# Esaki integral and Karlovsky characteristic from a single level

A tunnel diode has a degenerate n side and a degenerate p side. This guide derives its tunnelling current in a window of shared energies, then replaces the whole window by one level and obtains the same characteristic. Answer each question marked **Predict** before reading on.

## 1. The energy window

Conventions:

- Energies are electron energies, measured from the Fermi level of the p side, so $F_p=0$.
- $V>0$ is forward bias, which gives $F_n=qV$ with $q>0$.
- The n-side Fermi level lies $\xi_n>0$ above the conduction band edge $E_c$ of the n side.
- The p-side Fermi level lies $\xi_p>0$ below the valence band edge $E_v$ of the p side.
- Current is positive when electrons pass net from the n side to the p side.

The two edges are therefore

$$E_c=qV-\xi_n,\qquad E_v=\xi_p .$$

**Predict:** does forward bias widen or narrow the range of energies found in both bands?

It narrows the range. The width is

$$W=E_v-E_c=S-qV,\qquad S=\xi_n+\xi_p .$$

At $qV=S$ the window closes. Elastic tunnelling needs a state at the same energy on both sides, so the interband current is zero from there on. The rest of the derivation takes $0\le qV\le S$.

## 2. The Esaki integral

An electron crosses from conduction to valence band if its initial state is filled and its final state is empty. With occupancies $f_c$ and $f_v$, the forward flow minus the backward flow contains

$$f_c(1-f_v)-f_v(1-f_c)=f_c-f_v .$$

Take square-root densities of states, $\rho_c\propto\sqrt{E-E_c}$ and $\rho_v\propto\sqrt{E_v-E}$, and a transmission that depends on neither energy nor bias. All constant factors go into one constant $C$:

$$I=C\int_{E_c}^{E_v}\left[f_c(E)-f_v(E)\right]\sqrt{(E-E_c)(E_v-E)}\;dE .$$

The occupancies are Fermi functions with Fermi levels $qV$ and $0$. To first order about its own Fermi level $F$, each one is

$$f(E)\approx\frac12-\frac{E-F}{4kT}.$$

**Predict:** how does the difference of the two linearised occupancies depend on $E$?

It does not. The terms in $E$ cancel:

$$f_c-f_v=\frac{qV}{4kT}.$$

## 3. One level in place of the window

Since the occupancy difference is the same at every energy, the distribution of the tunnelling strength over the window cannot matter. This suggests the smallest model: one level at energy $E_0$ inside the window, with strength $g$ and current

$$I_1=C\,g\left[f_c(E_0)-f_v(E_0)\right].$$

**Predict:** what must $g$ be for the level to carry the full strength of the window?

It must be the area under the square root. Let $E_m=(E_c+E_v)/2$ be the middle of the window. Then

$$\sqrt{(E-E_c)(E_v-E)}=\sqrt{(W/2)^2-(E-E_m)^2},$$

which is a half circle of radius $W/2$. Its area is

$$g=\frac12\,\pi\left(\frac W2\right)^2=\frac{\pi}{8}W^2 .$$

With the linearised occupancies, the level gives

$$I_1=\frac{\pi C}{32\,kT}\;qV\,(\xi_n+\xi_p-qV)^2 .$$

The Esaki integral gives the same expression, because its constant occupancy difference comes out of the integral and leaves the same area. This is the Karlovsky characteristic. Under the linearised occupancies, the one-level model and the continuum agree at every bias in the range, wherever $E_0$ lies.

## 4. Peak, cutoff and steepest fall

**Predict:** the factor $qV$ rises while the squared factor falls. Does the peak lie at half of the cutoff voltage, or below it?

Write $x=qV$ and differentiate:

$$\frac{d}{dx}\,x(S-x)^2=(S-x)(S-3x).$$

The derivative is positive for $x<S/3$ and negative for $S/3<x<S$. The maximum is therefore at one third of the cutoff voltage:

$$qV_p=\frac{\xi_n+\xi_p}{3},\qquad I_p=\frac{\pi C\,S^3}{216\,kT}.$$

The second derivative vanishes at $x=2S/3$. The slope there is $-S^2/3$, compared with $S^2$ at the origin. The steepest negative differential conductance thus has one third of the magnitude of the zero-bias conductance.

Dividing the current by $I_p$ and the voltage by $V_p$ leaves a curve without $C$, $T$ or $S$:

$$\frac{I}{I_p}=\frac14\,\frac{V}{V_p}\left(3-\frac{V}{V_p}\right)^2 .$$

## 5. Numbers for a germanium model diode

Let a germanium model diode at 300 K have its Karlovsky peak at 60 mV. The peak rule fixes the sum of the two fillings at $S=$ 180 meV. The split is assumed equal, so $\xi_n=\xi_p=$ 90.0 meV. The thermal energy is $kT=$ 25.9 meV.

| $V/V_p$ | $V$ (mV) | $W$ (meV) | $I/I_p$ |
|---|---|---|---|
| 1/2 | 30.0 | 150 | 0.781 |
| 1 | 60 | 120 | 1.00 |
| 2 | 120 | 60.0 | 0.500 |
| 3 | 180 | 0 | 0 |

Now put the single level at the middle of the window. For equal fillings $E_m=qV/2$, halfway between the two Fermi levels. At the peak the linearised occupancies are $f_c=$ 0.790 and $f_v=$ 0.210. Their difference, 0.580, is the value of $qV_p/(4kT)$.

The gap sets the band bending that accompanies the window. With the same gap $E_g$ on both sides, the conduction band edge of the p side lies $E_g+W$ above that of the n side. The compiled gap of germanium is 0.66 eV at 300 K (listed by Wing, 2021). The model's band bending is then 0.840 eV at zero bias and 0.780 eV at the peak. At cutoff it equals the gap.

## 6. Restoring the full Fermi functions

At zero bias the linearised occupancy at the conduction band edge is $1/2+\xi_n/(4kT)=$ 1.37. This exceeds 1, so it cannot be a true occupancy. The model diode therefore calls for a comparison with the full Fermi functions.

Set $v=qV/kT$, $w=W/kT$ and $y=(E-E_m)/kT$. For equal fillings,

$$f_c-f_v=\frac{\sinh(v/2)}{\cosh y+\cosh(v/2)} .$$

**Predict:** at which energy is this difference largest?

It is largest at $y=0$, where $\cosh y$ has its minimum. The one-level model with its level at $E_m$ then has the closed form

$$I_1=\frac{\pi C}{8}\,W^2\tanh\frac{qV}{4kT}.$$

For $z>0$, $\tanh z<z$. At each bias between zero and cutoff, the linearised current is thus larger than this one-level current, which in turn is larger than the full Esaki integral.

Setting the derivative of $I_1$ to zero gives the peak condition

$$S-qV=4kT\,\sinh\frac{qV}{2kT}.$$

The left side falls with $V$ and the right side rises, so there is one solution. Because $\sinh z>z$ for $z>0$, the right side exceeds $2qV$, and the peak lies below $S/3$.

**Predict:** does spreading the strength over the window move this peak up or down in voltage?

Relative to the middle, a level at $y$ contributes the factor

$$r=\frac{1+\cosh(v/2)}{\cosh y+\cosh(v/2)}=\left[1+\frac{\cosh y-1}{1+\cosh(v/2)}\right]^{-1}.$$

For a level at a fixed fraction of the half-width, $|y|$ shrinks as the bias rises, while $\cosh(v/2)$ grows. Hence $r$ rises with bias, and the peak moves up.

Two levels show this in closed form. The half circle has variance $W^2/16$ about its middle. Two levels of strength $g/2$ at $E_m\pm W/4$ have the same total strength, mean and variance. Their current is

$$I_2=\frac{\pi C}{8}\,W^2\,\frac{\sinh(v/2)}{\cosh(w/4)+\cosh(v/2)} .$$

With $E=E_m+uW/2$, the full Esaki integral becomes

$$I=C\left(\frac W2\right)^2\int_{-1}^{1}\sqrt{1-u^2}\;\frac{\sinh(v/2)}{\cosh(wu/2)+\cosh(v/2)}\;du .$$

For the model diode with $S$ held fixed, the maxima are:

| Model | Peak voltage (mV) | Peak current / $I_p$ |
|---|---|---|
| Linearised, one level or continuum | 60 | 1 |
| Full Fermi functions, one level | 53.3 | 0.911 |
| Full Fermi functions, two levels | 65.6 | 0.713 |
| Full Fermi functions, continuum | 62.9 | 0.730 |

With the full functions, one level puts the peak below the Karlovsky value and the continuum puts it above. The two-level peak voltage is closer to that of the continuum than the one-level peak voltage is. The cutoff stays at $qV=S$ in all four rows, since the window closes there whatever the occupancies.

Restoring the full Fermi functions lowers the current at every bias between zero and cutoff and shifts its peak, as the plot of the four models shows for equal fillings with $S=$ 180 meV and $T=$ 300 K. Both axes are scaled by the Karlovsky peak values $V_p$ and $I_p$. The one-level maximum lies to the left of the marked Karlovsky peak, those of the two levels and the continuum lie to its right, and all four curves reach zero together at $V=3V_p$.

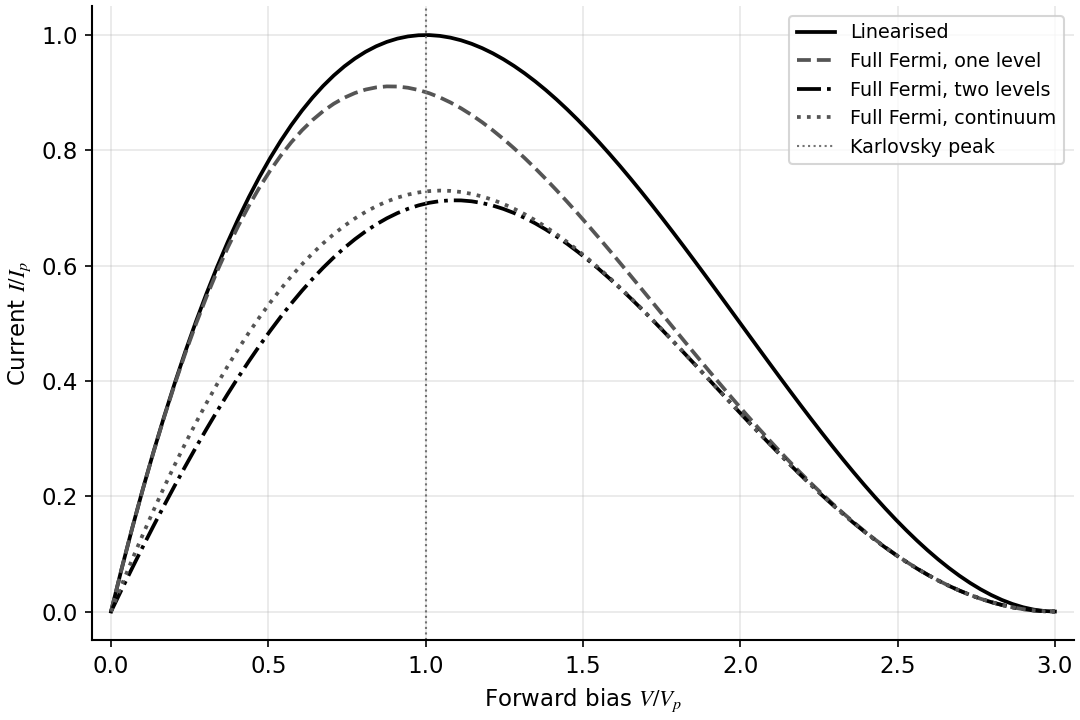

## 7. Two last predictions

**Predict:** in the linearised model, an energy $\delta$ is moved from $\xi_n$ to $\xi_p$, with both fillings still positive and $C$ and $T$ fixed. What happens to the characteristic?

Nothing changes, because the fillings enter through their sum $S$.

**Predict:** both fillings are doubled at fixed $C$ and $T$. What happens to the peak?

Since $V_p\propto S$ and $I_p\propto S^3$, the peak voltage doubles and the peak current grows eightfold.